# The size at which a void gives way to a perfect vacancy loop

## A wrong attempt

**Lecturer:** The crossover size in this attempt is wrong. Which premises did you start from?

**Student:** In the vacancy-rich region of MeV-implanted silicon, $n$ vacancies, each of volume $\Omega$, can form a spherical void of radius $r$ or a circular dislocation loop of radius $R$. I treat one cluster in an infinite, unstressed, isotropic solid with shear modulus $\mu$ and Poisson ratio $\nu$, and I call the form of lower energy favoured. The loop is perfect, so it bounds no stacking fault, and pure edge, with a Burgers vector of length $b$ normal to its plane. Both forms hold the same missing volume:

$$n\Omega=\tfrac43\pi r^3=\pi R^2b. \tag{1}$$

I give the void no strain energy and a surface energy $\gamma_s$ per unit area, independent of size and orientation:

$$E_\mathrm{v}=4\pi r^2\gamma_s=(36\pi)^{1/3}\gamma_s\,(n\Omega)^{2/3}. \tag{2}$$

For the loop I take the elastic energy of a circular prismatic loop with $R\gg\rho$, the core energy being absorbed in the cutoff radius $\rho$:

$$E_\ell=\frac{\mu b^2R}{2(1-\nu)}\,L,\qquad L=\ln\frac{4R}{\rho}-1. \tag{3}$$

Inserting $R=(n\Omega/\pi b)^{1/2}$ and setting $E_\ell=E_\mathrm{v}$ gives

$$(n\Omega)^{1/6}=\frac{\mu b^{3/2}L}{2(1-\nu)\,\pi^{1/2}(36\pi)^{1/3}\gamma_s}. \tag{4}$$

A logarithm varies slowly, so I evaluate it at a trial radius $R_0$ = 10 nm and keep that value:

$$L=L_0=\ln\frac{4R_0}{\rho}-1\quad\text{for every } n. \tag{5}$$

**Lecturer:** With which constants?

**Student:** The compiled values for silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. I define the isotropic model by their Voigt averages, $\mu=(C_{11}-C_{12}+3C_{44})/5$ and $B=(C_{11}+2C_{12})/3$, with $\nu=(3B-2\mu)/(6B+2\mu)$. This gives $\mu$ = 68.0 GPa and $\nu$ = 0.218.

The remaining parameters are assumed, so the sizes that follow belong to the model: $\gamma_s$ = 1.2 J/m², $\rho=b$, and a diamond lattice of cube edge $a$ = 0.54 nm. Then $\Omega=a^3/8$ = 0.0197 nm³ and $b=a/\sqrt2$ = 0.382 nm. With $L_0$ = 3.65, equation (4) gives

**Wrong result:** $n_\mathrm{w}$ = 1.19 × 10⁵ vacancies.

## The symptom

**Lecturer:** At a crossover the two energies must agree. What do (2) and (3) give at your $n_\mathrm{w}$?

**Student:** The void has 6380 eV. By (1) the loop radius is $R_\mathrm{w}$ = 44.1 nm, so its logarithm is $L_1$ = 5.14 and its energy is 8970 eV.

**Lecturer:** Then $E_\ell/E_\mathrm{v}=L_1/L_0$ = 1.41, and the void is still favoured at the size where you say it gives way. You evaluated the logarithm for a loop of 10 nm and obtained a loop of 44.1 nm.

**Student:** That could be one unlucky trial radius.

**Lecturer:** Trial radii of 5 nm and 20 nm give 3.36 × 10⁴ and 3.37 × 10⁵ vacancies, a factor of 10.0 apart. The energies (2) and (3) do not contain $R_0$, so their crossing cannot depend on it.

## The faulty line

**Student:** But I can find no wrong factor in (4).

**Lecturer:** Equation (4) is correct, as an implicit equation. The faulty line is (5). By (1) the radius grows as $n^{1/2}$, so

$$L(n)=\tfrac12\ln\frac{16\,n\Omega}{\pi b\rho^2}-1, \tag{6}$$

and the unknown stands on both sides of (4).

**Student:** Doubling $n$ adds a mere $\tfrac12\ln2$ to $L$. Why should so slow a function matter?

**Lecturer:** Because the other side is slow too. Per unit change of $\ln n$, the logarithm of the left side of (4) changes by $1/6$, and that of the right side by $1/(2L)$. The slope you dropped is $3/L$ times the slope you kept, and $3/L_0$ = 0.822. Solving for $n$ then raises any error factor in $L$ to the sixth power.

## The mended derivation

**Lecturer:** Use (1) to write the void energy as $E_\mathrm{v}=36^{1/3}\pi\gamma_s b^{2/3}R^{4/3}$. Dividing (3) by it gives

$$\frac{E_\ell}{E_\mathrm{v}}=KL\left(\frac bR\right)^{1/3},\qquad K=\frac{\mu b}{2\pi\,36^{1/3}(1-\nu)\gamma_s}. \tag{7}$$

Now let $L$ itself measure the size, through $R=(\rho/4)\,e^{L+1}$:

$$\frac{E_\ell}{E_\mathrm{v}}=A\,L\,e^{-L/3},\qquad A=K\left(\frac{4b}{e\rho}\right)^{1/3}. \tag{8}$$

The derivative with respect to $L$ is $A(1-L/3)e^{-L/3}$. The ratio therefore rises from zero at $L=0$ to a maximum $(3/e)A$ at $L$ = 3, and then falls towards zero. If $(3/e)A>1$, it passes through one twice. Our model has $K$ = 1.33, $A$ = 1.52 and $(3/e)A$ = 1.67.

**Student:** Then you have two crossovers where I had one. Why not take the smaller?

**Lecturer:** It lies at $L$ = 0.885, where $R$ is 1.65 times $\rho$, outside the premise $R\gg\rho$ of (3). The crossover is the larger root, $L_*$:

$$A\,L_*e^{-L_*/3}=1,\qquad n_*=\frac1\Omega\left[\frac{\mu b^{3/2}L_*}{2(1-\nu)\,\pi^{1/2}(36\pi)^{1/3}\gamma_s}\right]^6. \tag{9}$$

Solving the first equation numerically gives $L_*$ = 7.15, and the second gives

**Correct result:** $n_*$ = 6.72 × 10⁶ vacancies.

Both energies are then 9.40 × 10⁴ eV. Within the range $R\gg\rho$, the void is favoured below $n_*$ and the loop above it.

**Student:** Couldn't I keep my method and update the logarithm once?

**Lecturer:** Putting $L_1$ into (4) gives 9.20 × 10⁵ vacancies, still too few by a factor of 7.30. By (7) each pass returns $R=b(KL_k)^3$, so the repeated update is

$$L_{k+1}=\ln\frac{4bK^3L_k^3}{\rho}-1.$$

Its slope is $3/L_k$. Near the root each pass multiplies the error in $L$ by $3/L_*$ = 0.419, so the iteration converges there, and you must continue until the radius put in matches the radius that comes out.

## The size of the error

**Lecturer:** Put $t=L_*/L_0$. Equation (4) makes your $n$ too small by $t^6$, and (1) makes your void radius too small by $t^2$ and your loop radius by $t^3$.

| At the crossover | Fixed logarithm (wrong) | Mended | Mended / wrong |
|---|---|---|---|
| Logarithm $L$ | 3.65 | 7.15 | 1.96 |
| Vacancies $n$ | 1.19 × 10⁵ | 6.72 × 10⁶ | 56.5 |
| Void radius $r$ (nm) | 8.23 | 31.6 | 3.84 |
| Loop radius $R$ (nm) | 44.1 | 332 | 7.52 |

Every cluster between $n_\mathrm{w}$ and $n_*$ is assigned the wrong form. For 1.0 × 10⁶ vacancies, your fixed logarithm gives $E_\ell/E_\mathrm{v}$ = 0.701 and favours the loop, whereas (8) gives 1.19 and favours the void.

The energy ratio $E_\ell/E_\mathrm{v}$ is plotted against $n$ for $\gamma_s$ = 1.2 J/m² and $\rho=b$, once from (8) and once with the logarithm fixed at $L_0$. The curves agree only where the loop has your trial radius of 10 nm. Beyond that size yours lies too low and falls through one at $n_\mathrm{w}$, while the mended curve stays above one, favouring the void, up to $n_*$.

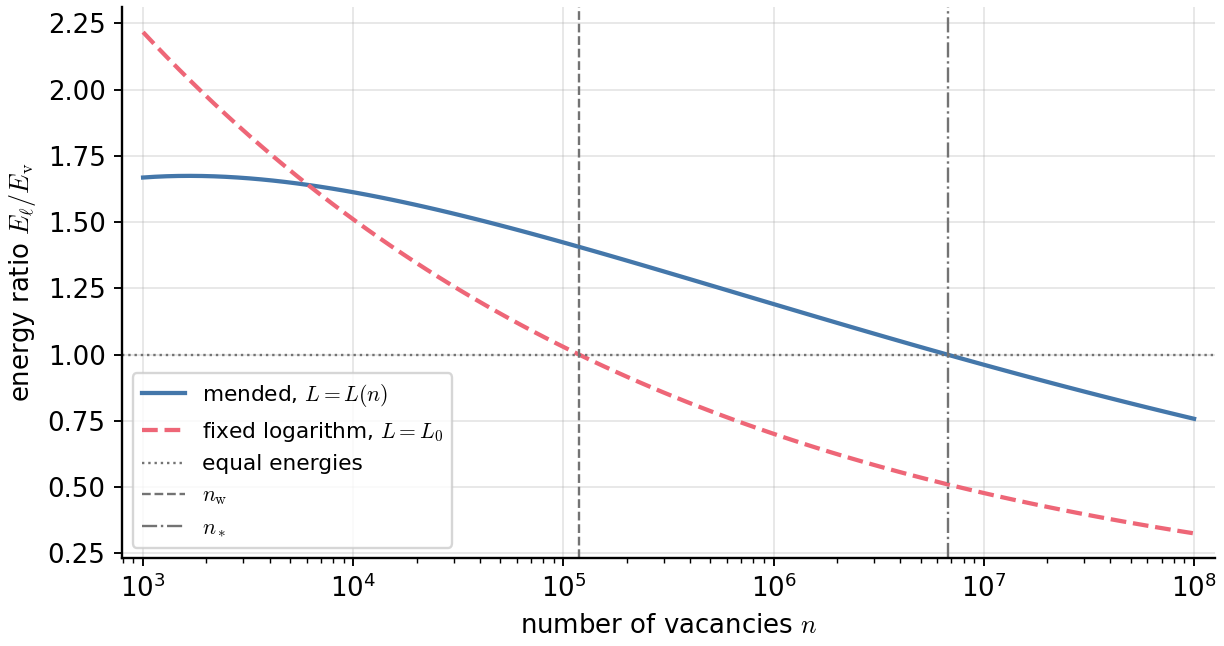

Assume an excess vacancy concentration of 1.0 × 10¹⁹ cm⁻³ in the implanted region. To reach the crossover during annealing, a cluster must collect all the excess vacancies from a cube of edge 876 nm. Your result would have made an edge of 228 nm sufficient.

**Student:** Still, $\gamma_s$ was assumed. Couldn't a different value absorb the error?

**Lecturer:** Since $E_\ell/E_\mathrm{v}\propto1/\gamma_s$, making $n_\mathrm{w}$ the true crossover would require raising $\gamma_s$ by the factor $L_1/L_0$, to 1.69 J/m². The fixed logarithm also misstates the dependence on $\gamma_s$. Differentiating the logarithm of (4), with $dL=\tfrac12\,d\ln n$ from (6), gives

$$\frac{d\ln n_*}{d\ln\gamma_s}=-\frac{6L_*}{L_*-3}. \tag{10}$$

This is −10.3 in our model, against $-6$ with the logarithm fixed.

Finally, $A\propto1/\gamma_s$, so the maximum $(3/e)A$ drops below one when $\gamma_s$ exceeds 2.01 J/m². The model loop then has the lower energy throughout the range $R\gg\rho$ and no crossover exists, yet (4) with the faulty line (5) would still return one.